# How to read a diffusivity from lifetime contours

A flash of light creates excess electrons in a silicon wafer, and they disappear by recombining at its two faces. Each green line joins the combinations of thickness $W$ and surface recombination velocity $S$ that give the same calculated lifetime $\tau$ for the slowest decay. The model has a constant diffusivity $D$, few excess electrons compared with holes, and no recombination in the bulk. $D$ has no axis, but the shape of the lines contains it.

## Let the slope choose the formula

On these logarithmic axes, a line that climbs one decade per decade means that $W/S$ is fixed. There $\tau\approx W/(2S)$, and $D$ drops out. Test this at the purple point: convert its thickness to centimetres, work out $W/(2S)$, and compare the result with the label on its line.

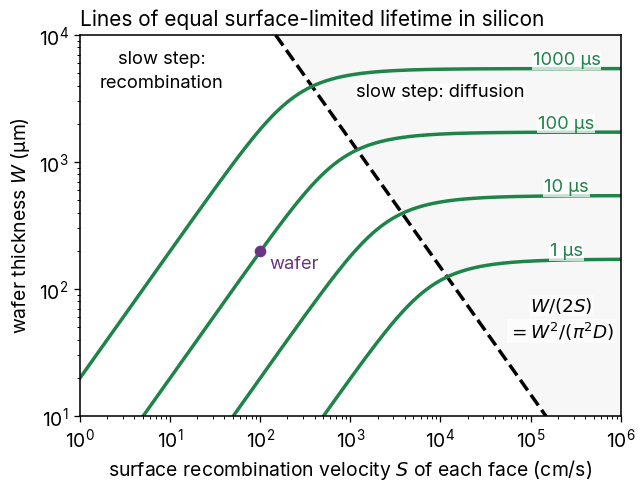

A flat line means that $S$ no longer matters. Electrons recombine as soon as they reach a face, so the journey sets the lifetime: $\tau\approx W^2/(\pi^2D)$. This is the part to use for $D$.

## Estimate $D$, then check it

At the right edge, the 100 µs line levels off near 1700 µm, or 0.17 cm. Hence

$$D\approx\frac{W^2}{\pi^2\tau}=\frac{(0.17\ \mathrm{cm})^2}{\pi^2\times10^{-4}\ \mathrm{s}}\approx29\ \mathrm{cm^2/s}.$$

Because $W$ is squared, a 5% reading error becomes about 10% in $D$.

The dashed line offers a check. On it the two times are equal, so $D=2SW/\pi^2$. Read its height at $S=10^3$ cm/s, convert to centimetres and multiply by 203 cm/s. The two estimates should agree within your reading error.

The same map tells you what an experiment can measure. At the purple point, a surface-limited lifetime reveals $S$ but hardly constrains $D$. To measure $D$ on a wafer of that thickness, move horizontally to the right, well past the dashed line: the sample needs worse surfaces.